## Problem

A compressively stressed silicon dioxide bridge, clamped at both ends, is modelled by one buckling mode with midspan deflection $x$:

$$\ddot x+d\,\dot x-bx+cx^3=f\cos\omega t,\qquad b,c,d>0 .$$

Here $f\ge 0$ is the modal force per modal mass. The threshold $f_c(\omega)$ is the drive amplitude at which the stable and unstable manifolds of the saddle orbit near $x=0$ first touch.

The following data, made for the exercise and rounded, represent a calculation for such a bridge.

| Quantity | Value | Relative standard uncertainty |
|---|---|---|
| Undriven rest deflection $x_s$ | 500 nm | 1 % |
| Threshold $f_1$ at 100 kHz | 7310 m/s² | 1 % |
| Threshold $f_2$ at 200 kHz | 8740 m/s² | 1 % |

The errors are independent, and the frequencies are taken as error-free. The bridge has length $L=$ 125 µm, uniform cross-section and an assumed density $\rho=$ 2200 kg/m³. Find $b$, $c$, $d$ and the excess of the built-in compressive stress $\sigma$ over the Euler buckling stress $\sigma_E$, with their uncertainties.

## Solution

### 1. Threshold (6 marks)

For $d=f=0$, the right-hand homoclinic orbit is

$$x_0=\sqrt{\frac{2b}{c}}\,\operatorname{sech}(\sqrt b\,t),\qquad v_0=\dot x_0 .$$

For weak damping and drive of the same order, the signed splitting of the manifolds is proportional, to first order, to the Melnikov function

$$M(t_0)=\int_{-\infty}^{\infty}v_0(t)\,[\,f\cos\omega(t+t_0)-d\,v_0(t)\,]\,dt .$$

The damping integral is

$$\int_{-\infty}^{\infty} v_0^2\,dt=\frac{2b^{3/2}}{c}\int_{-\infty}^{\infty}\operatorname{sech}^2\tau\tanh^2\tau\,d\tau=\frac{4b^{3/2}}{3c}.$$

Since $v_0$ is odd, only the sine part of the drive contributes. Integration by parts and $\int_{-\infty}^{\infty}\operatorname{sech}\tau\cos k\tau\,d\tau=\pi\operatorname{sech}(\pi k/2)$ give

$$M(t_0)=f\pi\omega\sqrt{\frac2c}\,\operatorname{sech}\!\left(\frac{\pi\omega}{2\sqrt b}\right)\sin\omega t_0-\frac{4d\,b^{3/2}}{3c}.$$

Simple zeros exist when the sine amplitude exceeds the damping term. To leading order, the threshold is therefore

$$f_c=\frac{2\sqrt2\,d\,b^{3/2}}{3\pi\omega\sqrt c}\cosh\!\left(\frac{\pi\omega}{2\sqrt b}\right).$$

The left-hand orbit reverses the sign of the sine term and gives the same threshold. Above it, the manifolds cross transversely, and the Smale–Birkhoff theorem gives a chaotic invariant set.

### 2. Inversion (5 marks)

Let $\omega_1$ be the lower angular frequency and $u=\pi\omega_1/(2\sqrt b)$. The ratio of thresholds eliminates $c$ and $d$; with the second frequency equal to $2\omega_1$, it gives

$$r=\frac{2f_2}{f_1}=\frac{\cosh2u}{\cosh u}.$$

With $C=\cosh u$ this becomes $2C^2-rC-1=0$, whose positive root is

$$C=\frac{r+\sqrt{r^2+8}}4 .$$

The data give $r=$ 2.39 and $u=\operatorname{arcosh}C=$ 0.983. The rest condition is $x_s^2=b/c$, so

$$b=\left(\frac{\pi\omega_1}{2u}\right)^2,\qquad c=\frac b{x_s^2},\qquad d=\frac{3\pi\omega_1f_1}{2\sqrt2\,b\,x_s\cosh u}.$$

### 3. Excess stress (3 marks)

Take the mode shape $\phi(s)=\tfrac12[1-\cos(2\pi s/L)]$, with $s$ measured along the bridge. For cross-sectional area $A$, bending and compression together give the quadratic energy $-\tfrac12A(\sigma-\sigma_E)x^2\int_0^L\phi'^2ds$. The kinetic energy is $\tfrac12\rho A\dot x^2\int_0^L\phi^2ds$. Hence

$$b=\frac{\sigma-\sigma_E}{\rho}\,\frac{\int_0^L\phi'^2ds}{\int_0^L\phi^2ds}=\frac{4\pi^2(\sigma-\sigma_E)}{3\rho L^2},\qquad \sigma-\sigma_E=\frac{3\rho L^2b}{4\pi^2}.$$

### 4. Error propagation (4 marks)

Let $\epsilon_1,\epsilon_2,\epsilon_s$ be small relative errors in $f_1,f_2,x_s$. Differentiating $\ln r$ gives

$$S\,\delta u=\epsilon_2-\epsilon_1,\qquad S=2\tanh2u-\tanh u>0 .$$

The inversion formulas then yield

$$\epsilon_b=-\frac{2(\epsilon_2-\epsilon_1)}{uS},\qquad \epsilon_c=\epsilon_b-2\epsilon_s,$$

$$\epsilon_d=(1-K)\epsilon_1+K\epsilon_2-\epsilon_s,\qquad K=\frac{2/u-\tanh u}{S}.$$

Here $K=$ 1.09. Thus less than one fifth of a relative error in $f_1$ reaches $d$: its direct effect is largely cancelled by its effect through $b$.

For independent errors with standard uncertainties $\eta_f$ for each threshold and $\eta_s$ for $x_s$, the variances add:

$$\eta_b=\frac{2\sqrt2\,\eta_f}{uS},\qquad \eta_c=\sqrt{\eta_b^2+4\eta_s^2},$$

$$\eta_d=\sqrt{[(1-K)^2+K^2]\eta_f^2+\eta_s^2}.$$

With $\rho$ and $L$ fixed, the excess stress has the same relative uncertainty as $b$.

### 5. Results (2 marks)

| Parameter | Inferred value | Relative standard uncertainty |
|---|---|---|
| $b$ | 1.01 × 10¹² s⁻² | 2.5 % |
| $c$ | 4.03 × 10²⁴ m⁻² s⁻² | 3.2 % |
| $d$ | 1.99 × 10⁴ s⁻¹ | 1.5 % |
| $\sigma-\sigma_E$ | 2.63 MPa | 2.5 % |

The scaled damping is $d/\sqrt b=$ 0.020, and the larger scaled drive is $f_2/(bx_s)=$ 0.017. Both are below 1/20. The inferred values belong to the one-mode model with the leading-order threshold; the stress also rests on the assumed density.

The threshold has a minimum near 122 kHz, between the two data frequencies, and rises on either side. The plot shows $f_c$ against the drive frequency $\omega/2\pi$, with $b$, $c$ and $d$ held at the inferred values in the table. The curve passes through both data points by construction, since they were used to find these parameters.

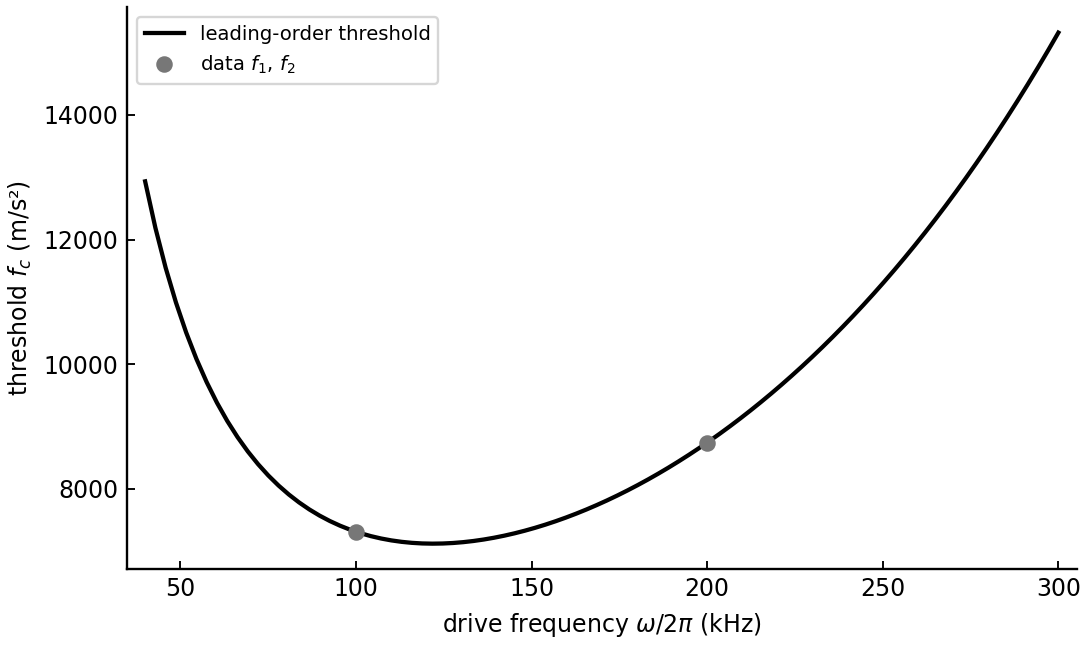

